> **Question.** An fcc crystal is held together by nearest-neighbour bonds of energy $\phi$. How does one derive the surface energy of an arbitrary unrelaxed face $(hkl)$ by counting broken bonds? What is the ratio of the (100) and (111) values, and what does the count give for a face such as Ag(210)?

**Answer.** For $h\ge k\ge l\ge 0$, with cubic lattice parameter $a$,

$$\boxed{\gamma_{hkl}=\frac{2\phi\,(2h+k)}{a^2\sqrt{h^2+k^2+l^2}}},\qquad \frac{\gamma_{100}}{\gamma_{111}}=\frac{2}{\sqrt3}.$$

The derivation counts the bonds that cross a planar cut and assigns half of their energy to each new surface.

## Premises and conventions

1. The atoms occupy the sites of an fcc lattice. The Miller indices refer to the conventional cubic cell, which contains four atoms, so the number density is $N=4/a^3$.
2. The energy is $-\phi$ times the number of nearest-neighbour bonds, with $\phi>0$ the same for every bond. There are no other energy terms, and thermal contributions are set to zero.
3. A face is made by a planar cut between two adjacent atomic layers. The two halves are then moved apart until no bond connects them. All atoms keep their lattice positions within their half.
4. $\gamma$ is the excess energy per unit area of one surface, relative to the same number of bulk atoms.

The indices are integers without a common factor. Permutations and sign changes of the cubic axes map the fcc lattice onto itself, so any face can be brought to the order $h\ge k\ge l\ge0$ without changing its energy. Write

$$s=\sqrt{h^2+k^2+l^2},\qquad \mathbf n=\frac{(h,k,l)}{s}.$$

## Step 1: bonds of one direction that cross the cut

Every lattice vector has the form $(a/2)(p,q,r)$ with integers $p,q,r$ whose sum is even. Its projection on $\mathbf n$ is an integer multiple of $a/(2s)$. Sums and differences of lattice vectors are lattice vectors, so the set of projections is closed under addition and subtraction. It therefore consists of all integer multiples of its smallest positive member, $d$.

The atoms thus lie in layers of spacing $d$. Lattice translations carry the layers into one another, so they all have the same number of atoms per area, $\sigma$. Since a layer occupies a volume $d$ per unit area,

$$\sigma=Nd.$$

Label the layers by integers along $\mathbf n$, and put the cut between layers 0 and 1. Let $\mathbf b$ be a nearest-neighbour vector with $\mathbf b\cdot\mathbf n=md$ and $m>0$. A bond that starts in layer $j\le0$ ends in layer $j+m$. It crosses the cut if $j+m\ge1$, which selects the $m$ layers $j=0,-1,\dots,1-m$. The number of crossing bonds per area is therefore

$$\sigma m=Nmd=N\,\mathbf b\cdot\mathbf n .$$

A vector with $\mathbf b\cdot\mathbf n=0$ stays within its layer and contributes nothing, in agreement with the same expression.

## Step 2: sum over the bond directions

An atom has twelve nearest neighbours, at $\pm\mathbf b_i$ with

$$\mathbf b_i=\frac a2(1,\pm1,0),\quad \frac a2(1,0,\pm1),\quad \frac a2(0,1,\pm1).$$

The projections of these six vectors on $\mathbf n$ are $a/(2s)$ times

$$h+k,\quad h-k,\quad h+l,\quad h-l,\quad k+l,\quad k-l .$$

The ordering of the indices makes all six non-negative. Each severed bond has one end below the cut and one above. Following it upwards counts it once, so the six opposite vectors must not be added. The number of broken bonds per area of cut is

$$n_{\rm b}=N\sum_{i=1}^{6}\mathbf b_i\cdot\mathbf n
=\frac{4}{a^3}\,\frac{a}{2s}\,(4h+2k)
=\frac{4(2h+k)}{a^2s}.$$

The index $l$ cancels from the sum and remains in $s$.

## Step 3: from broken bonds to surface energy

Separating the halves costs $\phi n_{\rm b}$ per area of cut and creates two surfaces. Inversion through a lattice site maps the upper half, layers $1,2,\dots$, onto layers $-1,-2,\dots$. A lattice translation by one layer then maps it onto the lower half. Both operations preserve bonds, so the two surfaces have equal energies:

$$2\gamma_{hkl}=\phi n_{\rm b}
\quad\Longrightarrow\quad
\gamma_{hkl}=\frac{2\phi(2h+k)}{a^2\sqrt{h^2+k^2+l^2}} .$$

This is the stated result. For the two faces in the question,

$$\gamma_{100}=\frac{4\phi}{a^2},\qquad
\gamma_{111}=\frac{6\phi}{\sqrt3\,a^2}=\frac{2\sqrt3\,\phi}{a^2},\qquad
\frac{\gamma_{100}}{\gamma_{111}}=\frac{2}{\sqrt3}.$$

The ratio is 1.155; both $\phi$ and $a$ cancel.

## Step 4: where (210) stands among all faces

Expanding the squares gives two identities:

$$5s^2-(2h+k)^2=(h-2k)^2+5l^2,$$

$$(2h+k)^2-3s^2=(h-k)(h+5k)+3(k^2-l^2).$$

The right side of the first is non-negative and vanishes when $h=2k$ and $l=0$. The right side of the second is non-negative for ordered indices and vanishes when $h=k=l$. Hence

$$\frac{2\sqrt3\,\phi}{a^2}\le\gamma_{hkl}\le\frac{2\sqrt5\,\phi}{a^2}.$$

The lower bound is reached by the {111} faces and the upper bound by the {210} faces. Within these premises, (210) and its symmetry equivalents have the highest surface energy of any planar fcc face.

The plot below shows $\gamma_{hkl}$ in units of $\phi/a^2$ against $k/h$ for the two limiting cases $l=0$ and $l=k$; at each $k/h$, all other ordered faces lie between the two curves. The curve for $l=0$ touches the upper bound at $k/h=1/2$, the (210) face, and the curve for $l=k$ falls to the lower bound at $k/h=1$, the (111) face.

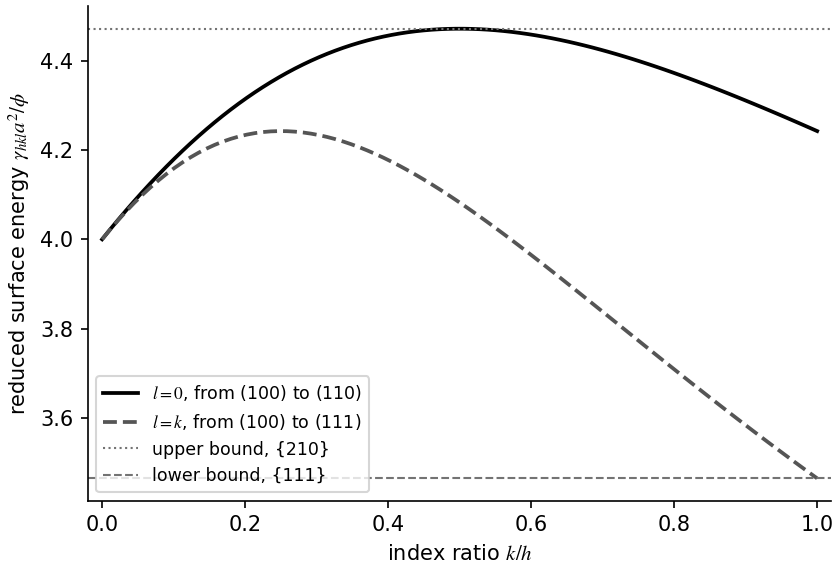

## Step 5: a layer-by-layer check for (210)

For $(h,k,l)=(2,1,0)$ the six projections, in units of $a/(2\sqrt5)$, are $3,1,2,2,1,1$. Since 1 occurs among them, $d=a/(2\sqrt5)$, and the numbers are the layer steps $m$. An atom loses the bonds whose step carries it past the surface:

| Layer, counted from the surface | Steps that leave the crystal | Missing neighbours per atom |
|---|---|---:|
| first | $m\ge1$ | 6 |
| second | $m\ge2$ | 3 |
| third | $m\ge3$ | 1 |
| deeper | none | 0 |

One surface cell contains one atom from each layer, so it has $6+3+1=10$ missing neighbours. In-plane primitive vectors are $(a/2)(1,-2,1)$ and $(a/2)(0,0,2)$. The magnitude of their cross product gives the cell area

$$A_{210}=\frac{\sqrt5}{2}a^2 .$$

Each missing neighbour contributes $\phi/2$, because the other half of the bond energy belongs to the other surface. Thus

$$\gamma_{210}=\frac{10\,(\phi/2)}{A_{210}}=\frac{2\sqrt5\,\phi}{a^2},$$

as the general formula gives for $2h+k=5$ and $s=\sqrt5$.

## Numerical illustration: a model crystal for Ag(210)

Represent Ag(210) by an fcc model crystal with an assumed lattice parameter $a=$ 0.4 nm and an assumed bond energy $\phi=$ 0.5 eV. The surface cell then has the area

$$A_{210}=\frac{\sqrt5}{2}a^2,$$

which is 0.179 nm². Its ten missing neighbours cost $5\phi$, or 2.50 eV per cell. Dividing this energy by the area gives

$$\gamma_{210}=\frac{5\phi}{A_{210}}=\frac{2\sqrt5\,\phi}{a^2},$$

with the value 14.0 eV/nm², or **2.24 J/m²**. The (111) face of the same model has $\gamma_{111}=$ 1.73 J/m², so the ratio $\gamma_{210}/\gamma_{111}=\sqrt{5/3}$ is 1.29. The surface energies in J/m² follow from the assumed $a$ and $\phi$ and are values of the model, not measured properties of silver.